# Bottom-centre coverage of a contact hole without unit sticking

## Problem

A Ti liner is deposited in a round contact hole of depth $h$ and diameter $w$, with aspect ratio $A=h/w$ equal to 3. The bottom-centre coverage $C$ is the initial growth rate at the centre of the floor divided by the growth rate on the flat field around the opening. For cosine-distributed flux and unit sticking it takes the values

$$C_0=\frac{1}{1+4(h/w)^2}\quad\text{(round via)},\qquad C_0^{t}=\frac{1}{\sqrt{1+4(h/w)^2}}\quad\text{(long trench of width } w\text{)}. \tag{1}$$

**(a)** Derive (1) and identify the step that uses unit sticking.

**(b)** Let the sticking probability be $s<1$. Derive the correction of first order in $\varepsilon=1-s$.

**(c)** Evaluate the correction for the contact hole with an assumed $s$ of 0.9. This value is a model parameter, and the results that depend on it belong to the model and are not properties of Ti.

**(d)** Bound the terms of higher order for the hole.

**(e)** Find the first-order coefficient in the limit of deep features.

## Premises and conventions

1. The feature has vertical walls and a flat floor and is cut into a flat field. The trench is infinitely long. "Initial" means the limit of vanishing film thickness.
2. A uniform flux $J_{\rm in}$ of atoms per unit area and time crosses the plane of the field. Its distribution per unit solid angle is $(J_{\rm in}/\pi)\cos\theta$, with $\theta$ measured from the normal.
3. Atoms fly in straight lines without collisions. Atoms that leave upward through the plane of the field do not return.
4. An atom that has stuck stays in place, and it adds the same volume to the film on every surface.
5. Every atom sticks at its first impact.

Parts (b) to (e) replace premise 5 by the following one.

5′. At each impact an atom sticks with probability $s$, independent of position, direction and earlier impacts. With probability $\varepsilon=1-s$ it leaves the point of impact at once, with a cosine distribution about the local normal.

All lengths are measured in units of $w$. The depth below the mouth is $x$, and the height above the floor is $u=A-x$. The label $t$ marks trench quantities.

## (a) Where unit sticking enters

A surface that emits a flux $E$ with a cosine distribution has the radiance $E/\pi$ in every outward direction. Radiance is conserved along a straight path without collisions. The flux arriving at a surface element is therefore

$$J=\frac1\pi\int E(\Omega)\cos\theta\,d\Omega , \tag{2}$$

where $\theta$ is measured from the normal of the receiving element and $E(\Omega)$ is the flux emitted by the surface seen in the direction $\Omega$. The integral of $\cos\theta\,d\Omega/\pi$ over a set of directions is called the view factor of that set. The whole hemisphere has view factor 1.

By premise 2 the mouth acts on the interior as a cosine emitter with $E=J_{\rm in}$. Splitting the hemisphere into the directions that end on the mouth and those that end on solid surface gives

$$J=\frac{J_{\rm in}}{\pi}\int_{\rm mouth}\cos\theta\,d\Omega+\frac1\pi\int_{\rm solid}E(\Omega)\cos\theta\,d\Omega . \tag{3}$$

**Via.** Seen from the floor centre, the cross-section at height $u$ fills a cone of half-angle $\theta_u$, with $\tan\theta_u=1/(2u)$. Its view factor is

$$P(u)=\int_0^{\theta_u}2\sin\theta\cos\theta\,d\theta=\sin^2\theta_u=\frac{1}{1+4u^2}. \tag{4}$$

**Trench.** Let $\varphi$ be the angle from the normal within the plane perpendicular to the trench axis, and $\psi$ the angle out of that plane. Then $\cos\theta=\cos\varphi\cos\psi$ and $d\Omega=\cos\psi\,d\psi\,d\varphi$. The integral of $\cos^2\psi$ from $-\pi/2$ to $\pi/2$ is $\pi/2$, so a strip $d\varphi$ has view factor $\tfrac12\cos\varphi\,d\varphi$. The cross-section at height $u$ spans $|\varphi|<\theta_u$, which gives

$$P^t(u)=\sin\theta_u=\frac{1}{\sqrt{1+4u^2}}. \tag{5}$$

The field sees no solid surface and receives $J_{\rm in}$. The growth rate is proportional to $sJ$ on both floor and field, so a common $s$ cancels and $C=J/J_{\rm in}$, with $J$ taken at the floor centre.

**Unit sticking enters when the second integral in (3) is set to zero.** With $s=1$ the solid surfaces emit nothing. Then $C=P(A)$ for the via and $C=P^t(A)$ for the trench, which is (1).

## (b) The first correction

### Step 1: the flux balance

Under premise 5′ each solid element emits $E=\varepsilon J$. Atoms re-emitted by the field travel upward and cannot enter the mouth, and the field still receives $J_{\rm in}$. With $j=J/J_{\rm in}$, equation (3) becomes

$$j=j_0+\varepsilon\,\mathcal K j . \tag{6}$$

Here $j_0$ is the view factor of the mouth from the point considered. The operator $\mathcal K$ integrates a function over the visible solid surface with the weight $\cos\theta\,d\Omega/\pi$. Iteration of (6) gives

$$j=\sum_{n=0}^\infty\varepsilon^n j_n,\qquad j_{n+1}=\mathcal K j_n,\qquad C=\sum_{n=0}^\infty\varepsilon^nC_n , \tag{7}$$

where $C_n$ is the value of $j_n$ at the floor centre. The term of order $n$ counts the atoms that arrive after $n$ re-emissions. Part (d) proves convergence for $\varepsilon<1$.

The flat floor does not see itself. The coefficient $C_1$ is thus the direct flux on the wall, weighted with the view factor of each wall element from the floor centre.

### Step 2: the direct flux on the wall

Write $g(x)$ for $j_0$ on the via wall at depth $x$. In the plane of the mouth take polar coordinates $(\rho,\beta)$ centred on the rim point directly above the wall element, with $\beta=0$ along the diameter. The mouth is the region $\rho<\cos\beta$.

A mouth element lies at the distance $\ell=\sqrt{\rho^2+x^2}$ from the wall element. It subtends the solid angle $(x/\ell)\,\rho\,d\rho\,d\beta/\ell^2$, and the cosine at the wall is $\rho\cos\beta/\ell$. At fixed $\rho$ the integral of $\cos\beta$ over $|\beta|<\arccos\rho$ is $2\sqrt{1-\rho^2}$. Hence

$$g(x)=\frac1\pi\iint\frac{x\rho^2\cos\beta}{(\rho^2+x^2)^2}\,d\beta\,d\rho=\frac{2x}{\pi}\int_0^1\frac{\rho^2\sqrt{1-\rho^2}}{(\rho^2+x^2)^2}\,d\rho .$$

The substitution $\rho=\sin\tau$ gives the auxiliary integral

$$I(x)=\int_0^1\frac{\sqrt{1-\rho^2}}{\rho^2+x^2}\,d\rho=\frac\pi2\left(\frac{\sqrt{1+x^2}}{x}-1\right).$$

Differentiation under the integral sign shows that $g=(2x/\pi)\,(I+xI'/2)$, so

$$g(x)=\frac{x^2+\tfrac12}{\sqrt{1+x^2}}-x=\frac{1}{2\sqrt{1+x^2}\,\bigl(\sqrt{1+x^2}+x\bigr)^2}. \tag{8}$$

The second form shows that $g$ is positive and decreases from $g(0)=1/2$. An antiderivative is $-\tfrac14(\sqrt{1+x^2}-x)^2$, so $\int_0^\infty g\,dx=1/4$. The wall of an infinitely deep via, with perimeter $\pi$, therefore intercepts $\pi/4$ in these units. This equals the area of the mouth, as conservation of atoms requires.

From a trench wall the mouth is seen between $\varphi=\arctan x$ and $\varphi=\pi/2$. The strip weight $\tfrac12\cos\varphi\,d\varphi$ gives

$$g^t(x)=\frac12\left(1-\frac{x}{\sqrt{1+x^2}}\right),\qquad\int_0^\infty g^t\,dx=\frac12 . \tag{9}$$

### Step 3: the view of the wall from the floor centre

A line of sight that passes the cross-section at height $u$ but not the one at $u+du$ ends on the wall between them. That band has the view factor $k(u)\,du$ with $k=-dP/du$. From (4) and (5),

$$k(u)=\frac{8u}{(1+4u^2)^2},\qquad k^t(u)=\frac{4u}{(1+4u^2)^{3/2}} . \tag{10}$$

The trench expression includes both walls. Each function integrates to 1 over $0<u<\infty$.

### Step 4: the result

The band at height $u$ receives the direct flux $g(A-u)$ and re-emits the fraction $\varepsilon$ of it. Summing over the bands gives, for the via,

$$\boxed{\,C=C_0+(1-s)\,C_1+O(\varepsilon^2),\qquad C_1=\int_0^A\frac{8u\,g(A-u)}{(1+4u^2)^2}\,du\,} \tag{11}$$

and, for the trench,

$$C^t=C_0^t+(1-s)\,C_1^t+O(\varepsilon^2),\qquad C_1^t=\int_0^A\frac{4u\,g^t(A-u)}{(1+4u^2)^{3/2}}\,du . \tag{12}$$

Both integrands are positive inside the interval, so re-emission raises the coverage in both geometries.

## (c) Size of the correction

Numerical quadrature of (11) and (12) at the aspect ratio 3 gives the following values. The last two rows use the assumed sticking probability, for which $\varepsilon$ is 0.100.

| Quantity | Round hole | Long trench |
|---|---|---|
| Unit-sticking coverage $C_0$ | 0.0270 | 0.164 |
| Coefficient $C_1$ | 0.0141 | 0.0579 |
| Ratio $C_1/C_0$ | 0.521 | 0.352 |
| Coverage to first order, $C_0+\varepsilon C_1$ | 0.0284 | 0.170 |
| Relative correction $\varepsilon C_1/C_0$ | 5.21 % | 3.52 % |

In the contact hole the first correction raises the coverage from 2.70 % to 2.84 %. Compared with the trench of the same aspect ratio, the hole has the smaller absolute correction and the larger relative one.

Splitting the integral (11) at $u=A/2$ shows where the additional atoms come from. The upper half of the wall takes 93.3 % of the direct impacts on the wall, but its view factor from the floor centre is $P(A/2)-P(A)$, or 0.0730. The lower half takes the remaining impacts and has the view factor $1-P(A/2)$, or 0.900. The two effects nearly compensate: the upper half supplies 49.4 % of $C_1$ and the lower half 50.6 %.

## (d) Bound on the higher orders

**Lower bound.** Every $j_n$ is non-negative, so the series (7) cut after the first order is a lower bound on $C$.

**Largest direct flux.** A mouth element at the lateral distance $\rho$ from a floor point contributes $A^2/[\pi(\rho^2+A^2)^2]$ per unit area to $j_0$. This weight decreases with $\rho$. Among discs of equal size, the one centred above the point therefore gives the largest integral, and $j_0\le C_0$ on the whole floor. On the wall $j_0\le1/2$ by (8). For $A\ge1/2$ it follows that $j_0\le1/2$ on every interior surface.

**Convergence.** The weights in $\mathcal K$ are non-negative and sum to at most 1. The maximum of $j_{n+1}$ therefore cannot exceed the maximum of $j_n$. Hence $C_n\le1/2$ for all $n$, the series converges for $\varepsilon<1$, and

$$\sum_{n=3}^\infty\varepsilon^nC_n\le\frac{\varepsilon^3}{2(1-\varepsilon)} . \tag{13}$$

**Second order.** From a wall element, a cross-section at the axial distance $y$, above or below, has the view factor $g(y)$. By the argument of step 3, a wall band at that distance has the view factor $q(y)\,dy$, with

$$q(y)=-g'(y)=1-\frac{y\,(y^2+\tfrac32)}{(1+y^2)^{3/2}} .$$

The floor has the view factor $g(A-x)$ from a wall element at depth $x$, and its direct flux is at most $C_0$. Adding the wall and floor contributions bounds $j_1$ on the wall. One further application of $\mathcal K$ gives

$$C_2\le\bar C_2=\int_0^Ak(A-x)\left[\int_0^Aq(|x-x'|)\,g(x')\,dx'+C_0\,g(A-x)\right]dx . \tag{14}$$

For the contact hole, quadrature gives the value 0.0221 for $\bar C_2$. Together with (13), this encloses the coverage:

$$C_0+\varepsilon C_1\le C\le C_0+\varepsilon C_1+\varepsilon^2\bar C_2+\frac{\varepsilon^3}{2(1-\varepsilon)} . \tag{15}$$

The table evaluates (15) for the sticking probability of part (c) and for two further assumed values.

| Assumed $s$ | First-order relative gain $\varepsilon C_1/C_0$ | Upper bound on $(C-C_0)/C_0$ |
|---|---|---|
| 0.99 | 0.521 % | 0.531 % |
| 0.95 | 2.60 % | 3.05 % |
| 0.9 | 5.21 % | 8.08 % |

In all three rows the higher orders together are smaller than the first-order term. By (15), their ratio to it tends to zero as $\varepsilon\to0$.

**Absolute rate.** At fixed $J_{\rm in}$ the growth rate at the floor centre is proportional to

$$sC=C_0+\varepsilon\,(C_1-C_0)+O(\varepsilon^2).$$

Since $C_1<C_0$ in this hole, the first-order change of that rate is negative. For $s$ equal to 0.9, the bounds (15) put the floor rate between 0.947 and 0.973 times its unit-sticking value, while the field rate falls to 0.9 times its own. The coverage rises because the field loses a larger fraction of its growth rate than the floor centre does.

## (e) Deep features

For large arguments, (8) and (10) give $g\sim1/(8x^3)$ and $k\sim1/(2u^3)$. Split the integral (11) at $u=A/2$ again. In the lower half, $A^3g(A-u)$ is bounded and tends to $1/8$ at fixed $u$. In the upper half, $A^3k(A-x)$ is bounded and tends to $1/2$ at fixed $x$. The dominated convergence theorem then gives

$$A^3C_1\to\frac18\int_0^\infty k\,du+\frac12\int_0^\infty g\,dx=\frac18+\frac18=\frac14 .$$

For the trench, $g^t\sim1/(4x^2)$ and $k^t\sim1/(2u^2)$, and the same argument gives $A^2C_1^t\to\tfrac14+\tfrac14=\tfrac12$. By (1), $A^2C_0\to1/4$ and $AC_0^t\to1/2$. Both geometries therefore have the same limit for the relative coefficient:

$$\frac{C_1}{C_0}\sim\frac1A,\qquad\frac{C_1^t}{C_0^t}\sim\frac1A\qquad(A\to\infty). \tag{16}$$

The relative coefficient $C_1/C_0$, which does not depend on $s$, is plotted against the aspect ratio for the round hole from (11) and for the trench from (12), together with the limit $1/A$. It is small in shallow features, passes through a maximum and approaches $1/A$ from above in both geometries. At the marked aspect ratio of 3, the curve for the hole still lies well above this limit.

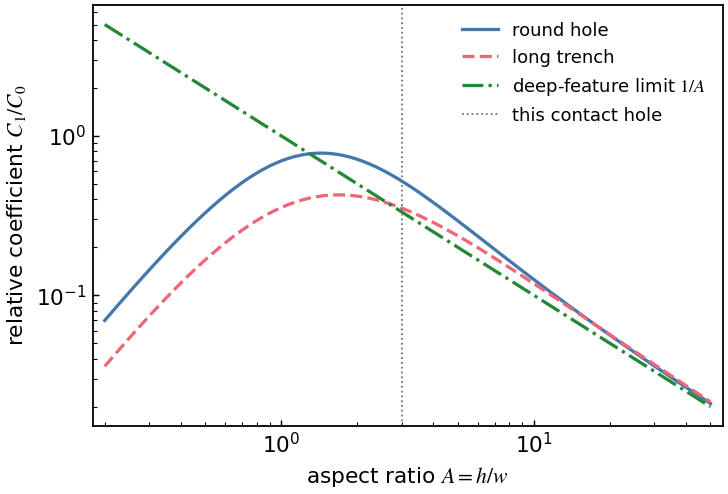

For the contact hole, $1/A$ is 0.333, which is below the value 0.521 from the full integral (11). The answer for this hole is accordingly taken from (11) and (15). Under the premises of part (b), with the assumed $s$ of 0.9, the first correction increases the bottom-centre coverage by **5.21 % of its unit-sticking value**, and the coverage summed over all orders lies between **2.84 % and 2.92 %**.